# Vibrational polarisability from infrared intensities: a wrong attempt, mended

The attempt (W1)–(W2) below is **wrong**: it loses the orientational factor 1/3 on the way from band intensities to a polarisability volume.

**Premises.** A neutral molecule without a permanent dipole has a Born–Oppenheimer energy quadratic, and a dipole $\boldsymbol\mu$ linear, in the mass-weighted normal coordinates $Q_k$. Write $\mathbf p_k=\partial\boldsymbol\mu/\partial Q_k$ and $\omega_k=2\pi c\tilde\nu_k$, counting each component of a degenerate vibration separately. The gas is dilute, with fixed random orientations. Units are SI, and a polarisability volume is $\alpha'=\alpha/4\pi\varepsilon_0$. With $\sigma_k$ the absorption cross-section of mode $k$, the intensity, derived below, is

$$A_k=N_A\int\sigma_k\,d\tilde\nu=\frac{N_A|\mathbf p_k|^2}{12\varepsilon_0c^2}.\tag{1}$$

**A model of CO₂.** Let $d$ be a displacement of carbon from the midpoint of the oxygens, with energy $Kd^2/2$ and dipole $qd$. Assume $K_\parallel$ = 2800 N/m and $q_\parallel$ = 2.4 $e$ along the axis, and $K_\perp$ = 230 N/m and $q_\perp$ = 0.5 $e$ across it. The symmetric stretch carries no dipole. Assume also a mean electronic polarisability volume of 2.6 Å³, independent of frequency and geometry. All numerical results belong to this model.

The reduced mass $m=2m_\mathrm{O}m_\mathrm{C}/(m_\mathrm{C}+2m_\mathrm{O})$ gives $Q=\sqrt m\,d$, $\omega^2=K/m$ and $|\mathbf p|^2=q^2/m$. For $m_\mathrm{O}$ = 16 amu:

| Quantity | $m_\mathrm{C}$ = 12 amu | $m_\mathrm{C}$ = 13 amu |
|---|---|---|
| Antisymmetric stretch, $\tilde\nu$ (cm⁻¹) | 2334 | 2267 |
| Antisymmetric stretch, $A$ (km/mol) | 643 | 607 |
| Bend, $\tilde\nu$ (cm⁻¹) | 669 | 650 |
| Bend, $A$ of both components (km/mol) | 55.9 | 52.7 |
| $\sum_kA_k/\tilde\nu_k^2$ (cm³/mol) | 24.3 | 24.3 |

## The wrong attempt

**The false argument.** "A static field displaces each mode, which adds $|\mathbf p_k|^2/\omega_k^2$ to the polarisability. The intensities refer to randomly oriented molecules, so no further average is needed." The mean gap between static and optical polarisability would then be

$$\bar\alpha_\mathrm{vib}\overset{\text{wrong}}{=}\sum_k\frac{|\mathbf p_k|^2}{\omega_k^2}.\tag{W1}$$

Eliminating $|\mathbf p_k|^2$ with (1) and dividing by $4\pi\varepsilon_0$ gives

$$\bar\alpha'_\mathrm{vib}\overset{\text{wrong}}{=}\frac{3}{4\pi^3N_A}\sum_k\frac{A_k}{\tilde\nu_k^2},\tag{W2}$$

and the wrong answer 0.976 Å³.

## The symptom

**A mean above its maximum.** For a field $E$ along a principal axis, force balance gives $Kd=qE$, hence $\alpha'=q^2/4\pi\varepsilon_0K$. The principal values are $\alpha'_\parallel$ = 0.475 Å³ and $\alpha'_\perp$ = 0.251 Å³. For a field at angle $\theta$ to the axis, the response along the field is $\alpha'_\parallel\cos^2\theta+\alpha'_\perp\sin^2\theta$. Any orientational average therefore lies between the principal values, yet (W2) exceeds both.

The test of the mean against its principal values is drawn for the model CO₂, whose response along the field falls from 0.475 Å³ along the axis to 0.251 Å³ across it. The true orientational mean, 0.325 Å³ as derived below, lies within this range, nearer the perpendicular value because two of the three principal axes are perpendicular. The value 0.976 Å³ from (W2) lies above the curve at every angle, so no distribution of orientations could produce it.

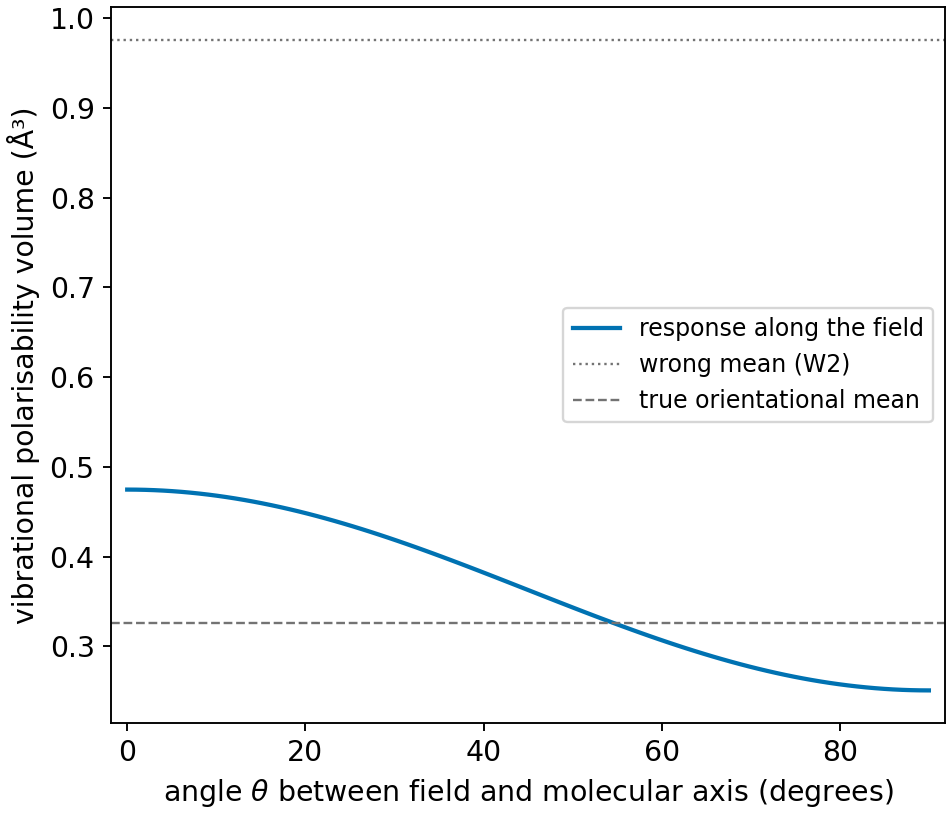

## The faulty line

**(W1) is the trace.** It equals $\alpha_\parallel+2\alpha_\perp$, as though the field lay along every $\mathbf p_k$ at once. Equation (1) does contain an orientational average, but solving it for $|\mathbf p_k|^2$ undoes that average.

## The mended derivation

**The gap is a tensor.** In a field $\mathbf E\propto e^{-i\omega t}$, with damping $\gamma>0$, each mode obeys $\ddot Q_k+\gamma\dot Q_k+\omega_k^2Q_k=\mathbf p_k\cdot\mathbf E$. The induced dipole $\sum_k\mathbf p_kQ_k$ gives

$$\boldsymbol\alpha_\mathrm{vib}(\omega)=\sum_k\frac{\mathbf p_k\mathbf p_k^T}{\omega_k^2-\omega^2-i\gamma\omega}.\tag{2}$$

This vanishes as $\omega\to\infty$, leaving the electronic part, which defines the optical polarisability here. The gap is thus $\boldsymbol\alpha_\mathrm{vib}(0)=\sum_k\mathbf p_k\mathbf p_k^T/\omega_k^2$.

**Where 1/3 enters.** A random field direction $\mathbf n$ has $\langle n_in_j\rangle=\delta_{ij}/3$, so $\bar\alpha=\langle\mathbf n^T\boldsymbol\alpha\,\mathbf n\rangle=\tfrac13\operatorname{tr}\boldsymbol\alpha$.

**Where 12 comes from.** A dilute gas has $\sigma=\omega\operatorname{Im}\bar\alpha(\omega)/\varepsilon_0c$. Inserting (2) and using

$$\int_0^\infty\frac{\gamma\omega^2\,d\omega}{(\omega_k^2-\omega^2)^2+\gamma^2\omega^2}=\frac\pi2$$

gives $\int\sigma_k\,d\omega=\pi|\mathbf p_k|^2/6\varepsilon_0c$. Division by $2\pi c$ and multiplication by $N_A$ yield (1).

**The result.** Substituting (1) into the static mean gives

$$\bar\alpha_\mathrm{vib}=\frac13\sum_k\frac{|\mathbf p_k|^2}{\omega_k^2}=\frac{\varepsilon_0}{\pi^2N_A}\sum_k\frac{A_k}{\tilde\nu_k^2},\qquad\bar\alpha'_\mathrm{vib}=\frac{1}{4\pi^3N_A}\sum_k\frac{A_k}{\tilde\nu_k^2}.\tag{3}$$

**Where the masses go.** Take non-redundant internal coordinates $\mathbf S=L\mathbf Q$, a positive definite force-constant matrix $F$, and $P_S=\partial\boldsymbol\mu/\partial\mathbf S$. The $\mathbf p_k$ are the columns of $P_SL$. From $L^TFL=\Lambda=\operatorname{diag}(\omega_k^2)$ follows $L\Lambda^{-1}L^T=F^{-1}$, so

$$\boldsymbol\alpha_\mathrm{vib}(0)=P_SL\Lambda^{-1}L^TP_S^T=P_SF^{-1}P_S^T.\tag{4}$$

**The condition for isotope invariance.** $F$ contains no masses. $P_S$ refers to distortions carrying no linear or angular momentum, so isotopic substitution can add a translation and a small rotation $\delta\boldsymbol\phi$ to each distortion. Translation leaves a neutral molecule's dipole unchanged. Rotation adds the correction $\delta\boldsymbol\phi\times\boldsymbol\mu_0$, which vanishes here because the permanent dipole $\boldsymbol\mu_0$ is zero. Equations (3) and (4) then make $\sum_kA_k/\tilde\nu_k^2$ isotope invariant: this is the F sum rule, seen in the table's last row. Since (W2) is equally invariant, comparing isotopologues cannot expose the slip.

## The size of the error

**Losing 1/3.** The model's gap is 0.325 Å³, and (W2) triples it, an excess of 0.651 Å³. The static polarisability volume becomes 3.58 Å³ instead of 2.93 Å³, too high by 22%.

**Losing $4\pi\varepsilon_0$ instead.** Omitting the division leaves 3.62 × 10⁻⁴¹ C m²/V, whose unit shows that it is no volume. Dividing by $\varepsilon_0$ alone does give a volume, 4.09 Å³, but one too large by $4\pi$. This also exceeds both principal values and fails the same test as (W2).